Dear colleague,

Even when you feed no hydrogen, the ammonia over your InAlN layer makes its own, and that hydrogen pushes indium back into the gas. Let $p$ be the input pressure of ammonia, $d$ the fraction of it that cracks, and $a$ the activity of InN in the alloy. For dilute ammonia the equilibrium indium pressure is then

$$\frac{p_{\mathrm{In}}}{p^\circ}=\frac{a}{K}\,\frac{(3d/2)^{3/2}}{1-d}\left(\frac{p}{p^\circ}\right)^{1/2}. \tag{1}$$

At fixed $d$, more ammonia raises this back-pressure. Here is the derivation, so that you can see which premise carries that conclusion.

## Premises and conventions

1. The gas is ideal, at constant total pressure $P$. The standard pressure is $p^\circ=1$ bar, and the standard state of InN is the pure solid. The equilibrium constant $K$ is therefore dimensionless.
2. The feed contains ammonia and nitrogen only, apart from traces of metal precursor. The input pressure $p=yP$ is the partial pressure of ammonia before cracking, with $y$ its mole fraction in the feed.
3. A fraction $d$ of the ammonia, with $0<d<1$, has cracked to N$_2$ and H$_2$ when the gas meets the surface. Cracking is the sole source of hydrogen in the balance. Ammonia consumed by deposition, hydrogen released by deposition or by the precursors, and separation of the gases by diffusion are left out.
4. Indium vapour, ammonia, hydrogen and the alloy are in equilibrium with one another at the surface. Equilibrium with N$_2$ is not required.

## Equilibrium at the surface

Write the incorporation of indium as

$$\mathrm{In(g)}+\mathrm{NH_3(g)}\rightleftharpoons\mathrm{InN(alloy)}+\tfrac32\,\mathrm{H_2(g)}.$$

At equilibrium the chemical potentials balance:

$$\mu_{\mathrm{In}}+\mu_{\mathrm{NH_3}}=\mu_{\mathrm{InN}}+\tfrac32\mu_{\mathrm{H_2}}.$$

For each gas $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, and for InN in the alloy $\mu_{\mathrm{InN}}=\mu_{\mathrm{InN}}^\circ+RT\ln a$. Collect the standard terms in

$$\Delta G^\circ=\mu_{\mathrm{InN}}^\circ+\tfrac32\mu_{\mathrm{H_2}}^\circ-\mu_{\mathrm{In}}^\circ-\mu_{\mathrm{NH_3}}^\circ,\qquad K=e^{-\Delta G^\circ/RT}.$$

The balance becomes

$$K=\frac{a\,(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{(p_{\mathrm{In}}/p^\circ)(p_{\mathrm{NH_3}}/p^\circ)},$$

and solving for indium gives

$$\frac{p_{\mathrm{In}}}{p^\circ}=\frac{a}{K}\,\frac{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{p_{\mathrm{NH_3}}/p^\circ}. \tag{2}$$

The second metal enters through $a$ alone. Equation (2) therefore has the same form for InAlN and InGaN, each with its own activity.

## What cracking does to the gas

The cracking reaction is

$$\mathrm{NH_3}\rightarrow\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}.$$

Follow one mole of feed gas:

| Species | Before cracking | After cracking |
|---|---|---|
| NH$_3$ | $y$ | $y(1-d)$ |
| H$_2$ | $0$ | $3yd/2$ |
| N$_2$ | $1-y$ | $1-y+yd/2$ |
| Total | $1$ | $1+yd$ |

The total grows because each cracked molecule becomes two. A partial pressure is $P$ times the mole fraction, so with $p=yP$

$$p_{\mathrm{NH_3}}=\frac{(1-d)\,p}{1+yd},\qquad p_{\mathrm{H_2}}=\frac{3d\,p/2}{1+yd}. \tag{3}$$

## The back-pressure

Put (3) into (2). The hydrogen term supplies $p^{3/2}$ and the ammonia term removes one power of $p$, which leaves $p^{1/2}$. In the same way $(1+yd)^{-3/2}$ divided by $(1+yd)^{-1}$ leaves $(1+yd)^{-1/2}$:

$$\frac{p_{\mathrm{In}}}{p^\circ}=\frac{a}{K}\,\frac{(3d/2)^{3/2}}{1-d}\left(\frac{p}{p^\circ}\right)^{1/2}\frac{1}{\sqrt{1+yd}}. \tag{4}$$

Dilute ammonia means $yd\ll1$. The last factor then tends to 1 and (4) becomes (1). Since $\sqrt{1+yd}\le 1+yd/2$, equation (1) exceeds (4) by at most the fraction $yd/2$.

## How it responds to your flows

**More ammonia at fixed $d$.** Equation (1) gives

$$\left(\frac{\partial\ln p_{\mathrm{In}}}{\partial\ln p}\right)_d=\frac12 .$$

The rise survives without the dilute limit. At fixed $P$, (4) depends on $p$ through the square root of $p/(1+pd/P)$, whose derivative $1/(1+pd/P)^2$ is positive.

**More cracking at fixed $p$.** Differentiating the logarithm of (1),

$$\left(\frac{\partial\ln p_{\mathrm{In}}}{\partial\ln d}\right)_p=\frac32+\frac{d}{1-d}=\frac{3-d}{2(1-d)} .$$

The first term comes from added hydrogen, the second from lost ammonia.

**When $d$ changes with the supply.** Let $s=d\ln d/d\ln p$ be the slope along your actual series of runs, at fixed temperature and alloy composition. The two responses add:

$$\frac{d\ln p_{\mathrm{In}}}{d\ln p}=\frac12+\frac{3-d}{2(1-d)}\,s .$$

The back-pressure thus rises with ammonia if $s>-(1-d)/(3-d)$, and falls if $s$ lies below that value. One case of falling $d$ is a fixed cracked pressure $q=dp$. Then $p_{\mathrm{H_2}}$ is constant in the dilute limit, and (2) gives $p_{\mathrm{In}}\propto1/(p-q)$, which falls as $p$ grows.

**If cracking itself reaches equilibrium.** Its equilibrium constant is

$$K_c=\frac{(p_{\mathrm{N_2}}/p^\circ)^{1/2}(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{p_{\mathrm{NH_3}}/p^\circ},$$

and (2) becomes

$$\frac{p_{\mathrm{In}}}{p^\circ}=\frac{aK_c}{K}\left(\frac{p^\circ}{p_{\mathrm{N_2}}}\right)^{1/2}.$$

With the nitrogen pressure held fixed, the ammonia supply drops out. This is the borderline case $s=-(1-d)/(3-d)$ in the dilute limit.

**If hydrogen leaks into the carrier.** Let it add a fixed pressure $p_h$. In the dilute limit $p_{\mathrm{H_2}}=p_h+3dp/2$, and at fixed $d$ equation (2) gives

$$\frac{\partial\ln p_{\mathrm{In}}}{\partial\ln p}=\frac32\,\frac{3dp/2}{p_h+3dp/2}-1 .$$

This vanishes when $3dp/2=2p_h$, that is, at $p=4p_h/(3d)$. Below that input pressure more ammonia suppresses indium loss; above it, more ammonia increases the loss. For $p_h=0$ the turning point moves to $p=0$, and the slope is $1/2$ throughout. So the hydrogen-free carrier and the fixed $d$ together carry the conclusion.

## A worked case for InAlN

Take growth at 800 °C in nitrogen, with a total pressure of 20000 Pa and an ammonia input pressure of 2000 Pa. For the model I assume a cracked fraction $d=$ 0.1, an InN activity $a=$ 0.5, and a standard reaction Gibbs energy $\Delta G^\circ=$ −80 kJ/mol at this temperature. The results below belong to this model.

The temperature is 1073.15 K, so $K=e^{-\Delta G^\circ/RT}$ is 7830. From (3), the gas at the surface holds 297 Pa of hydrogen and 1780 Pa of ammonia.

Equation (1) then gives

$p_{\mathrm{In}}=$ 0.0583 Pa.

Keeping the expansion of the gas, (4) gives 0.0580 Pa; the dilute formula is higher by 0.50 %.

Now double the ammonia input pressure at the same total pressure, and use (1) again. If $d$ stays fixed, the indium pressure rises to 0.0824 Pa. If instead the cracked pressure $dp$ stays fixed, so that $d$ halves, it falls to 0.0276 Pa. The same change of ammonia flow therefore raises or lowers the indium back-pressure according to how the cracked fraction responds.

At fixed $d$ the indium back-pressure rises with the ammonia input pressure, whereas at fixed cracked pressure $dp$ it falls. Both curves follow (1) at 800 °C with $a=$ 0.5 and $\Delta G^\circ=$ −80 kJ/mol; one holds $d=$ 0.1, the other $dp=$ 200 Pa. They cross at the worked case, $p=$ 2000 Pa, where the two conditions give the same $d$.

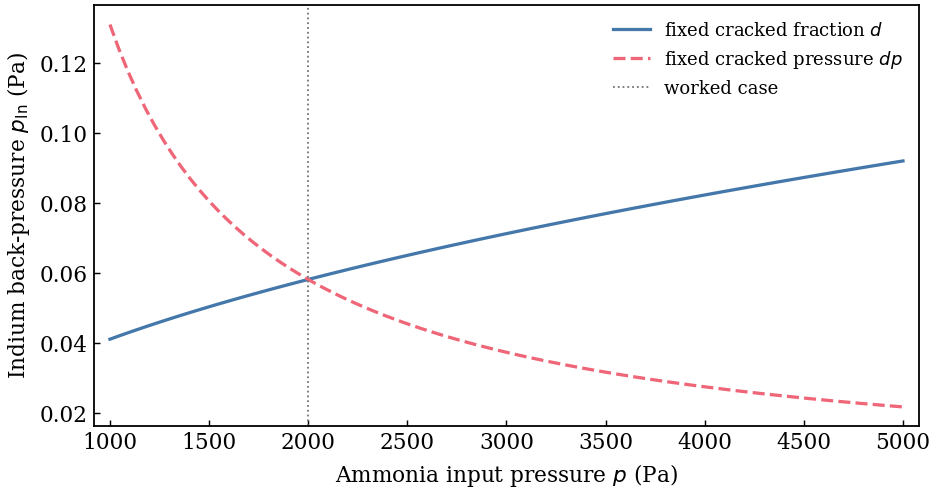

